\section*{Quarter-power coarsening of a striped pattern: recovering the parameters from a quench}

\subsection*{What I have and what I want}

The readings below are made for this exercise and rounded as simulation output would be. They stand for a noise-free time-dependent Ginzburg--Landau run in two dimensions with periodic boundaries. Lengths are in stripe periods $\lambda=2\pi/q_0$ and times in the run's time unit $\tau$.

The first set follows a quench from the disordered state. I define $\xi$ as the distance at which the orientational correlation function $\langle\cos 2[\theta(\mathbf r)-\theta(0)]\rangle$ has fallen to $1/e$, where $\theta$ is the direction of the stripe normal. Each time has its own set of quenches, so the errors are independent. Every $\xi$ has a relative standard error $r=0.01$.

\begin{center}
\begin{tabular}{lccccc}
$t/\tau$ & 20 & 50 & 150 & 400 & 1000\\
$\xi/\lambda$ & 2.32 & 2.58 & 3.24 & 3.97 & 5.01
\end{tabular}
\end{center}

The second set starts from straight stripes with an imposed undulation of wavelength $8\,\lambda$ along the stripes. Its amplitude falls from $u_a=0.0100\,\lambda$ to $u_b=0.00221\,\lambda$ in an interval $\Delta t=8\,\tau$. Each amplitude has an independent relative standard error $r_u=0.02$.

I want the initial length $\xi_0$, the ratio $D=K/\zeta$ of bending stiffness to friction, and the pure number $c$ in the coarsening law, each with its error.

\subsection*{From the field equation to the growth law}

The model is
\begin{equation}
\partial_t\psi=-\Gamma\frac{\delta F}{\delta\psi},\qquad
F=\int\!\Big[f(\psi)+\frac b2\big((\nabla^2+q_0^2)\psi\big)^2\Big]d^2r ,
\end{equation}
with $f$ a local function of $\psi$. I take $\psi=A\cos(q_0 s)$ with constant $A$ and equally spaced stripes, $|\nabla s|=1$. Then $\nabla^2 s=\kappa$ is the stripe curvature, and
\begin{equation}
(\nabla^2+q_0^2)\psi=-q_0\kappa A\sin(q_0 s).
\end{equation}
I average over one period, with $\kappa$ varying slowly on that scale. The energy per area above that of straight stripes is $K\kappa^2/2$. The energy loss per area is $\Gamma^{-1}\langle(\partial_t\psi)^2\rangle=\zeta v^2$, where $v$ is the normal velocity of the stripes. The coefficients are
\begin{equation}
K=\frac{b q_0^2A^2}{2},\qquad \zeta=\frac{q_0^2A^2}{2\Gamma},\qquad D=\frac K\zeta=b\Gamma .
\end{equation}
The amplitude cancels in $D$.

Now I assume that the pattern is statistically self-similar with the single length $\xi$, and that bending carries its excess energy and stripe motion its dissipation. Then $\langle\kappa^2\rangle=\alpha/\xi^2$ and $\langle v^2\rangle=\mu\dot\xi^2$, with constant numbers $\alpha$ and $\mu$. The energy balance reads
\begin{equation}
\frac{d}{dt}\frac{K\alpha}{2\xi^2}=-\frac{K\alpha\dot\xi}{\xi^3}=-\zeta\mu\dot\xi^2 .
\end{equation}
For $\dot\xi\neq0$ I divide by $-\zeta\mu\dot\xi$ and integrate:
\begin{equation}
\dot\xi=\frac{cK}{\zeta\xi^3},\quad c=\frac\alpha\mu,\qquad
\xi^4=\xi_0^4+Gt,\quad G=4cD .
\label{law}
\end{equation}
For $Gt\gg\xi_0^4$ this gives $\xi\propto t^{1/4}$. The quench fixes the product $cD$, so I need the undulation to separate its factors.

\subsection*{The undulation gives $D$}

With $y$ along the stripes I put $\psi=A\cos\big(q_0[x-u\cos ky]\big)$. The spacing now changes at second order in the slope, and I keep that term to see what it does. Averaged over $x$ and $y$, the excess energy per area is
\begin{equation}
e(u)=\frac{Kk^4}{4}\Big(u^2+\frac34q_0^2u^4\Big),
\end{equation}
and the loss per area is $\zeta\dot u^2/2$. Balancing them gives
\begin{equation}
\dot u=-Dk^4u\Big(1+\frac32q_0^2u^2\Big).
\end{equation}
If I drop the cubic term,
\begin{equation}
D=\frac{\ln(u_a/u_b)}{k^4\Delta t}=0.496\ \lambda^4/\tau .
\end{equation}
Since $u$ decreases, dropping it raises $D$ by at most the fraction $\frac32q_0^2u_a^2=0.0059$.

Relative errors $\epsilon_a$ and $\epsilon_b$ in the amplitudes change the logarithm by $\epsilon_a-\epsilon_b$ to first order. Hence
\begin{equation}
\frac{\sigma_D}{D}=\frac{\sqrt2\,r_u}{\ln(u_a/u_b)}=0.019,
\end{equation}
which exceeds the bound on the bias. I keep the linear formula.

\subsection*{The quench gives $\xi_0$ and $G$}

With $y_i=\xi_i^4$ and $a=\xi_0^4$, law \eqref{law} is a straight line in $t$. A relative error $\epsilon_i$ in $\xi_i$ becomes $4\epsilon_i$ in $y_i$, so I divide each equation by $y_i$ to give all of them the same error. I minimise $|\mathbf 1-X\mathbf p|^2$, where $\mathbf 1$ is a column of ones, $\mathbf p=(a,G)^T$, and row $i$ of $X$ is $(1/y_i,\;t_i/y_i)$:
\begin{equation}
\mathbf p=(X^TX)^{-1}X^T\mathbf 1 .
\end{equation}
This gives $a=16.3\,\lambda^4$ and $G=0.599\,\lambda^4/\tau$.

The readings also enter $X$, so I check what that does to the errors. For the true parameters $\mathbf p_*$, the entries of $X\mathbf p_*$ are $(1+\epsilon_i)^{-4}=1-4\epsilon_i$ to first order. Therefore
\begin{equation}
\mathbf p-\mathbf p_*=4(X^TX)^{-1}X^T\boldsymbol\epsilon,\qquad
\mathrm{Cov}(\mathbf p)=16r^2(X^TX)^{-1}.
\end{equation}
The diagonal gives $\sigma_a=1.1\,\lambda^4$ and $\sigma_G=0.016\,\lambda^4/\tau$. The correlation coefficient of $a$ and $G$ is $-0.56$: an estimate of $\xi_0$ that is too high tends to go with a growth rate that is too low.

\subsection*{Does the fourth power fit?}

The fit presupposed the exponent, so I test it. For a law $\xi^n=\xi_0^n+G_nt$ I repeat the fit with $y_i=\xi_i^n$ and form
\begin{equation}
\chi_n^2=\frac{|\mathbf 1-X\mathbf p|^2}{n^2r^2}.
\end{equation}
Five readings and two parameters leave three degrees of freedom. For Gaussian errors, to first order, the probability of a value above $\chi^2$ is
\begin{equation}
P=\operatorname{erfc}\sqrt{\chi^2/2}+\sqrt{2\chi^2/\pi}\;e^{-\chi^2/2}.
\end{equation}
I reject an exponent if $P<0.001$. For $n=4$ I find $\chi_4^2=3.31$ and $P=0.35$, so the law stands. For $n=3$ I find $\chi_3^2=31.6$, and $P$ falls below the threshold.

A slope read from a plot of $\ln\xi$ against $\ln t$ would mislead me here. From \eqref{law},
\begin{equation}
\frac{d\ln\xi}{d\ln t}=\frac14\,\frac{Gt}{a+Gt},
\end{equation}
which the fit puts at $0.106$ at the first reading and $0.243$ at the last. Both lie below $1/4$ because $a>0$.

$\xi/\lambda$ is plotted against $t/\tau$ on logarithmic axes for the quench readings, the fitted law with $a=16.3\,\lambda^4$ and $G=0.599\,\lambda^4/\tau$, and the pure power law $(Gt)^{1/4}$ with the same $G$. The readings follow the fitted curve, which starts well above the straight line of the power law, rises less steeply and approaches it only at late times.

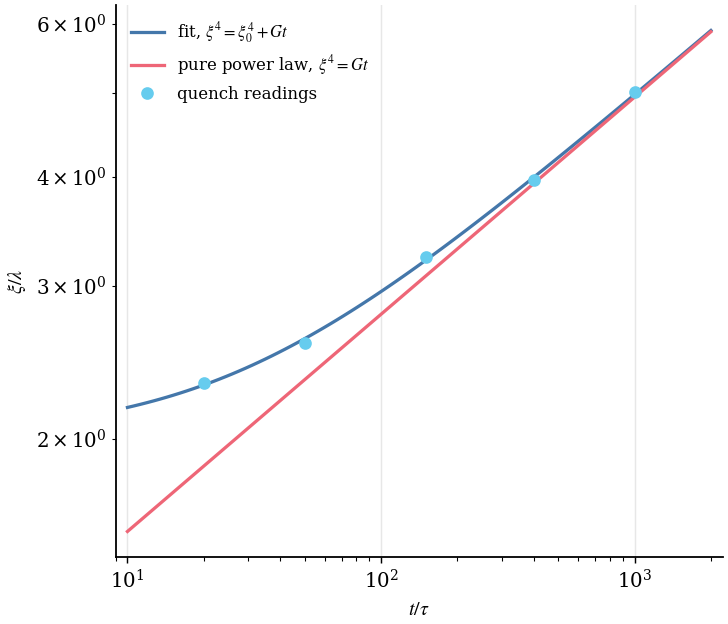

\subsection*{The recovered parameters}

From $\xi_0=a^{1/4}$ follows $\sigma_{\xi_0}=\sigma_a/(4\xi_0^3)$. From $c=G/(4D)$, with independent data for $G$ and $D$,
\begin{equation}
\Big(\frac{\sigma_c}{c}\Big)^2=\Big(\frac{\sigma_G}{G}\Big)^2+\Big(\frac{\sigma_D}{D}\Big)^2 .
\end{equation}

\begin{center}
\begin{tabular}{lcc}
parameter & estimate & standard error\\
$\xi_0/\lambda$ & 2.01 & 0.035\\
$D\tau/\lambda^4$ & 0.496 & 0.0093\\
$c$ & 0.302 & 0.010
\end{tabular}
\end{center}

The relative error of $G$ is $0.027$, against $0.019$ for $D$. The quench readings therefore contribute more to the error of $c$ than the undulation does.

Two limits follow from the equations. Multiplying $K$ and $\zeta$ by the same factor leaves both decay and growth unchanged, so these data fix their ratio and not their separate values. And $c$ belongs to my definition of $\xi$: a definition that gives $p\,\xi$ in place of $\xi$ multiplies $G$ by $p^4$, leaves $D$ alone, and so multiplies $c$ by $p^4$.